# Appendix A. Electronic thermal expansion, Grüneisen parameter and $C_p-C_V$ of a Fermi gas

## A.1 Premises and conventions

Consider $N$ electrons in a volume $V$ at temperature $T$ and hydrostatic pressure $p$. Boltzmann's constant is $k$. The entropy $S$, the free energy $F$ and the heat capacities refer to the whole system, and their derivatives are taken at fixed $N$. The premises are the following.

1. The electrons are independent fermions in equilibrium, in the thermodynamic limit. Their energy levels depend on $V$ and not on $T$.
2. The density of states $g(\varepsilon,V)$ counts both spin directions in the whole volume. It vanishes below some lowest energy and grows no faster than a power of $\varepsilon$. With $\mathcal N(\varepsilon,V)$ the number of states below $\varepsilon$, the Fermi energy is defined by $\mathcal N(E_F,V)=N$, and $g_F(V)\equiv g(E_F(V),V)$ is positive.
3. The functions $\mathcal N$ and $g$ are smooth in $\varepsilon$ and $V$ within a window $|\varepsilon-E_F|<\Delta$, where $\Delta$ does not exceed the energy scale on which $g$ varies. The temperature satisfies $kT\ll\Delta$, and expansions in $T$ may be differentiated term by term.
4. The ions contribute a static energy $U(V)$. The ground-state energy $E_0(V)=U+\int_{-\infty}^{E_F}\varepsilon g\,d\varepsilon$ is smooth and gives a positive bulk modulus $B_0=V\,d^2E_0/dV^2$. Lattice vibrations are added in Section A.6.

The volume expansivity and the isothermal bulk modulus are

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad B=-V\left(\frac{\partial p}{\partial V}\right)_T. \tag{A1}$$

## A.2 Thermodynamic relations

From $dF=-S\,dT-p\,dV$, equality of the mixed second derivatives gives the Maxwell relation $(\partial p/\partial T)_V=(\partial S/\partial V)_T$. The differential of the pressure is $dp=(\partial p/\partial T)_V\,dT-(B/V)\,dV$. Setting $dp=0$ yields

$$\alpha B=\left(\frac{\partial p}{\partial T}\right)_V=\left(\frac{\partial S}{\partial V}\right)_T. \tag{A2}$$

The heat capacities are $C_V=T(\partial S/\partial T)_V$ and $C_p=T(\partial S/\partial T)_p$. Applying the chain rule to $S(T,V(T,p))$ and inserting (A1) and (A2) gives

$$C_p-C_V=T\left(\frac{\partial S}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_p=TVB\alpha^2. \tag{A3}$$

Define the Grüneisen parameter as $\Gamma=(V/C_V)(\partial S/\partial V)_T$. Equations (A2) and (A3) then take the form

$$\alpha=\frac{\Gamma C_V}{BV},\qquad \frac{C_p}{C_V}=1+\Gamma\alpha T. \tag{A4}$$

Suppose that an entropy depends on $T$ and $V$ through a single ratio $T/\theta(V)$. The chain rule gives $V(\partial S/\partial V)_T=-(d\ln\theta/d\ln V)\,T(\partial S/\partial T)_V$, so that in this case

$$\Gamma=-\frac{d\ln\theta}{d\ln V}. \tag{A5}$$

## A.3 The free energy at low temperature

By premise 1, the grand potential of the electrons at chemical potential $\mu$ is

$$\Omega=-kT\int g(\varepsilon,V)\ln\left(1+e^{-x}\right)d\varepsilon,\qquad x=\frac{\varepsilon-\mu}{kT}.$$

The identity $\ln(1+e^{-x})=\max(-x,0)+\ln(1+e^{-|x|})$ separates the ground-state part from the thermal part:

$$\Omega=\Omega_0(\mu)-(kT)^2\int_{-\infty}^{\infty}g(\mu+kTx,V)\ln\left(1+e^{-|x|}\right)dx, \tag{A6}$$

where $\Omega_0(\mu)=\int_{-\infty}^{\mu}(\varepsilon-\mu)g\,d\varepsilon$.

The logarithm in (A6) decays as $e^{-|x|}$. By the second and third premises, energies outside the smooth window therefore contribute terms that are exponentially small in $\Delta/kT$, and inside the window $g$ can be expanded about $\mu$. The logarithm is even in $x$, so the odd terms of this expansion integrate to zero, and the quadratic term enters $\Omega$ at order $T^4$. The constant term is multiplied by

$$\int_{-\infty}^{\infty}\ln\left(1+e^{-|x|}\right)dx=2\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{6},$$

as follows by integrating the series of the logarithm term by term. Hence

$$\Omega=\Omega_0(\mu)-\frac{\pi^2}{6}(kT)^2g(\mu,V)+O(T^4). \tag{A7}$$

The chemical potential is fixed by $N=-\partial\Omega/\partial\mu$. Write $\mu=E_F+\delta$, and let a prime denote $\partial/\partial\varepsilon$. Since $\partial\Omega_0/\partial\mu=-\mathcal N(\mu,V)$ and $\mathcal N(E_F+\delta,V)=N+g_F\delta+O(\delta^2)$, the condition gives

$$\delta=-\frac{\pi^2}{6}\,\frac{g'(E_F,V)}{g_F}\,(kT)^2+O(T^4).$$

The free energy is $F=U+\Omega+\mu N$. In its ground-state part the terms linear in $\delta$ cancel:

$$U+\Omega_0(\mu)+\mu N=E_0-\tfrac12 g_F\delta^2+O(\delta^3).$$

The term in $\delta^2$ is of order $T^4$. Replacing $g(\mu,V)$ by $g_F$ in the thermal term of (A7) also changes $F$ at order $T^4$. Therefore

$$F=E_0(V)-\tfrac12\gamma(V)T^2+O(T^4),\qquad \gamma=\frac{\pi^2}{3}k^2g_F. \tag{A8}$$

## A.4 Grüneisen parameter, expansivity and heat capacities

Differentiating (A8) with respect to $T$ and $V$ gives

$$S=\gamma T+O(T^3),\qquad C_V=\gamma T+O(T^3),$$

$$p=-\frac{dE_0}{dV}+\frac12\frac{d\gamma}{dV}T^2+O(T^4),\qquad B=B_0+O(T^2).$$

It follows that $(\partial S/\partial V)_T=T\,d\gamma/dV+O(T^3)$. Inserting this into the definition of $\Gamma$, and using $\gamma\propto g_F$, we obtain $\Gamma=\Gamma_e+O(T^2)$ with the electronic Grüneisen parameter

$$\boxed{\Gamma_e=\frac{d\ln g_F}{d\ln V}}. \tag{A9}$$

This is a total derivative at fixed $N$, which includes the shift of the Fermi energy. Differentiating $\mathcal N(E_F,V)=N$ gives $dE_F/dV=-(\partial\mathcal N/\partial V)/g_F$, so that

$$\Gamma_e=\frac{V}{g_F}\left[\frac{\partial g}{\partial V}-\frac{g'}{g}\,\frac{\partial\mathcal N}{\partial V}\right]_{\varepsilon=E_F}. \tag{A10}$$

Equation (A4) now yields the expansivity:

$$\boxed{\alpha=\frac{\Gamma_eC_V}{BV}+O(T^3)=\frac{\Gamma_e\gamma}{B_0V}\,T+O(T^3)}. \tag{A11}$$

Because $\gamma$ and $B_0$ are positive, the term linear in $T$ has the sign of $\Gamma_e$. Integration along an isobar gives a relative volume change $\Gamma_e\gamma T^2/(2B_0V)$ to leading order. As this is of order $T^2$, the coefficient in (A11) may be evaluated at the zero-temperature volume without changing the order of the remainder.

Substituting (A11) into (A3) and (A4) gives

$$C_p-C_V=\frac{\Gamma_e^2\gamma^2}{B_0V}\,T^3+O(T^5),\qquad \frac{C_p}{C_V}=1+\frac{\Gamma_e^2\gamma}{B_0V}\,T^2+O(T^4). \tag{A12}$$

Thus $C_p$ and $C_V$ share the same linear term $\gamma T$. Equations (A9) to (A12) hold under premises 1 to 4.

## A.5 The free gas in three dimensions

Take $U=0$ and $\varepsilon=\frac12\frac{\hbar^2q^2}{m}$, with $q$ the wave number and $m$ the electron mass. Each of the two spin directions has $V/(2\pi)^3$ states per unit volume of wave-vector space, so

$$\mathcal N(\varepsilon,V)=\frac{V}{3\pi^2}\left(\frac{2\varepsilon m}{\hbar^2}\right)^{3/2},\qquad g=\frac{3\mathcal N}{2\varepsilon}.$$

With $n=N/V$ this gives

$$E_F=\frac12\frac{\hbar^2}{m}\left(3\pi^2n\right)^{2/3},\qquad g_F=\frac32\frac{N}{E_F}. \tag{A13}$$

At fixed $N$ we have $E_F\propto V^{-2/3}$ and hence $g_F\propto V^{2/3}$, so that

$$\Gamma_e=\tfrac23.$$

In the form (A10), the proportionality of $g$ to $V$ contributes $1$ and the fall of the Fermi energy contributes $-1/3$.

Define $T_F=E_F/k$ and $t=T/T_F$. Every level of the free gas scales as $V^{-2/3}$, so the canonical probabilities, and with them the entropy, depend on $T$ and $V$ through $t$. By (A5) with $\theta=T_F$, the value $\Gamma=2/3$ therefore holds for this gas at every temperature.

The ground-state energy is $E_0=\int_0^{E_F}\varepsilon g\,d\varepsilon=\tfrac35NE_F$, which is proportional to $V^{-2/3}$. Two differentiations give $B_0V=\tfrac{10}{9}E_0$. Together with (A8) and (A13),

$$B_0=\frac23nE_F,\qquad \gamma=\frac{\pi^2}{2}\frac{Nk}{T_F}. \tag{A14}$$

The scale $\Delta$ is here of order $E_F$, so premise 3 requires $t\ll1$. Inserting (A14) and $\Gamma_e=2/3$ into (A11) and (A12) gives

$$\boxed{\alpha=\frac{\pi^2}{2}\frac{T}{T_F^2}\left[1+O(t^2)\right]}, \tag{A15}$$

$$\boxed{C_p-C_V=\frac{\pi^4}{6}Nk\,t^3+O(t^5),\qquad \frac{C_p}{C_V}=1+\frac{\pi^2}{3}t^2+O(t^4)}. \tag{A16}$$

## A.6 Illustration: the linear term in a model of copper

**Electrons.** We model the conduction electrons of copper by the free-electron density of states, with one electron per atom and an assumed density $n$ = 8.5 × 10²⁸ m⁻³. The results below belong to this model. Equations (A13) and (A14) give $E_F$ = 7.05 eV, $T_F$ = 8.18 × 10⁴ K and $\gamma/V$ = 70.8 J m⁻³ K⁻². At $T_0$ = 293 K the reduced temperature is $t$ = 0.00358, so the condition $t\ll1$ is met.

**Bulk modulus.** The modulus in (A11) is that of the whole solid, including $U(V)$. In a cubic crystal under hydrostatic pressure, each normal strain equals $\frac13\frac{dV}{V}$ and each normal stress changes by $-dp=\frac13(C_{11}+2C_{12})\frac{dV}{V}$. Hence $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke) give $B$ = 136.9 GPa. We assume that this value is the isothermal modulus at all temperatures up to $T_0$, so that $B_0=B$.

**Electronic expansion.** Cubic symmetry makes the linear expansivity $\alpha_L=\alpha/3$. By (A11), its electronic part is $a_eT$, with

$$a_e=\frac{\Gamma_e\gamma}{3BV}=\frac{\pi^2nk^2}{9BE_F}. \tag{A17}$$

The model gives $a_e$ = 1.15 × 10⁻¹⁰ K⁻². At $T_0$ the electronic part is 3.37 × 10⁻⁸ K⁻¹, which is 0.20 % of the compiled linear expansivity of copper at that temperature, 16.5 ppm/K (Kaye and Laby). With the ions static, (A12) gives $C_p/C_V-1=2a_eT_0^2$ = 1.97 × 10⁻⁵.

The free gas of the same density has the smaller modulus $\tfrac23nE_F$ = 64.0 GPa. Its coefficient, from (A15), is correspondingly larger, $\pi^2/(6T_F^2)$ = 2.46 × 10⁻¹⁰ K⁻², and (A16) gives $C_p/C_V-1$ = 4.22 × 10⁻⁵ at $T_0$.

**Range in which the linear term dominates.** Add lattice vibrations in the Debye model, with a temperature $\Theta(V)$ and heat capacity

$$C_{\rm ph}=9Nk\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)}.$$

The Debye entropy depends on $T/\Theta$, so (A5) gives $\Gamma_{\rm ph}=-d\ln\Theta/d\ln V$, which we take to be constant. The electronic and vibrational entropies add, and (A2) becomes

$$3BV\alpha_L=\Gamma_e\gamma T+\Gamma_{\rm ph}C_{\rm ph}. \tag{A18}$$

With the compiled value $\Theta$ = 343 K (Wikipedia), requiring (A18) to reproduce the compiled expansivity at $T_0$ fixes $\Gamma_{\rm ph}$ = 2.06. For $T\ll\Theta$ the Debye integral tends to $4\pi^4/15$, and

$$\alpha_L=a_eT+a_{\rm ph}T^3,\qquad a_{\rm ph}=\frac{4\pi^4nk\,\Gamma_{\rm ph}}{5B\Theta^3},$$

with $a_{\rm ph}$ = 3.40 × 10⁻¹¹ K⁻⁴. The two terms are equal at $T^*=(a_e/a_{\rm ph})^{1/2}$ = 1.8 K, which satisfies $T^*\ll\Theta$. Below $T^*$ the electronic term, linear in $T$, is the larger part of the thermal expansion of the model.

The linear expansivity $\alpha_L$ from (A18) is plotted against temperature on logarithmic axes, together with its electronic and vibrational parts, for fixed $\Gamma_e=2/3$, $\Gamma_{\rm ph}$ = 2.06, $\Theta$ = 343 K and $B$ = 136.9 GPa. The total follows the electronic line of slope 1 at the lowest temperatures and turns to the vibrational $T^3$ law around $T^*$ = 1.8 K. As $T$ approaches $\Theta$ it flattens, and at $T_0$ it meets the compiled value that fixed $\Gamma_{\rm ph}$, of which the electrons supply only 0.20 %.

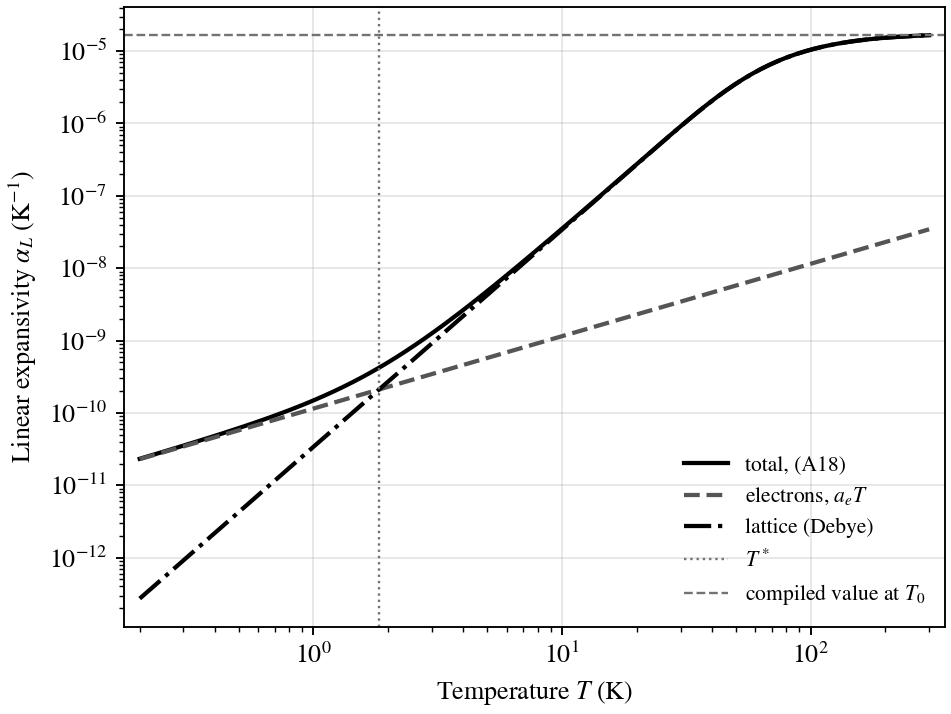

